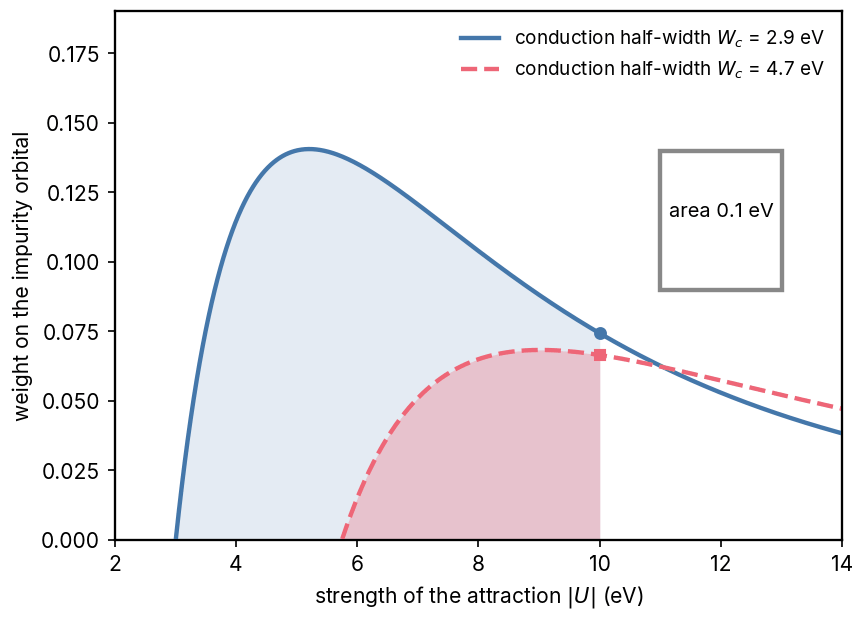

An impurity in a semiconductor pulls one electron level out of the conduction band and into the gap. The curves come from a model with one attractive site, two idealised bands and a gap of 1.34 eV, close to that of InP. They show how much of the trapped state sits on the impurity's own orbital as the attraction $|U|$ grows. Only the width of the conduction band differs between them.

**Your task**

1. At $|U| = 10$ eV, one trap level lies 0.23 eV below the conduction band and the other 0.76 eV. Which depth belongs to the circle, and which to the square?
2. At what attraction, within the range drawn, are the two levels furthest apart in energy?

**Line of reasoning**

Strengthen the attraction by a small amount $d|U|$. The electron feels the change only for the fraction $w$ of its probability that is on the impurity orbital, so the depth $D$ of the level below the band edge grows by

$$dD = w\,d|U|.$$

Each curve is therefore the rate at which its level sinks. The depth is zero where the curve leaves the axis, so the depth at a marker is the whole shaded area to its left. The blue area continues down to the axis beneath the salmon one.

The grey frame is the measure: 2 eV wide and 0.05 high, it holds 0.1 eV. Fill the areas with it. The salmon region takes a little over two frames, the blue one between seven and eight. The square is the 0.23 eV trap and the circle the 0.76 eV trap.

Now compare the heights of the two markers. They differ by little more than a tenth, while the depths differ by a factor of about three. The narrower band releases its level at a much weaker attraction, and that level then sinks quickly through the tall part of the blue curve. The depth keeps this history; the weight at the marker gives only the present rate.

The second answer follows from the same rule. The separation of the levels grows as long as the blue curve is the higher one, and shrinks once the dashed curve is. It is largest exactly where the curves cross, to the right of the markers. Beyond that point the wider-band level catches up, but the thin sliver between the curves out to 14 eV repays very little of the earlier lead.

**What this connects**

In the laboratory, the two quantities belong to different experiments. Hyperfine splitting in magnetic resonance can report the weight of an unpaired electron on the impurity; thermal or optical ionisation probes the depth. In this model, which leaves out any rearrangement of the atoms, the first is the slope of the second with respect to $|U|$. Two impurities with nearly equal hyperfine splittings may thus need very different energies to ionise.

Timing: the calculation behind this took 0.02 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
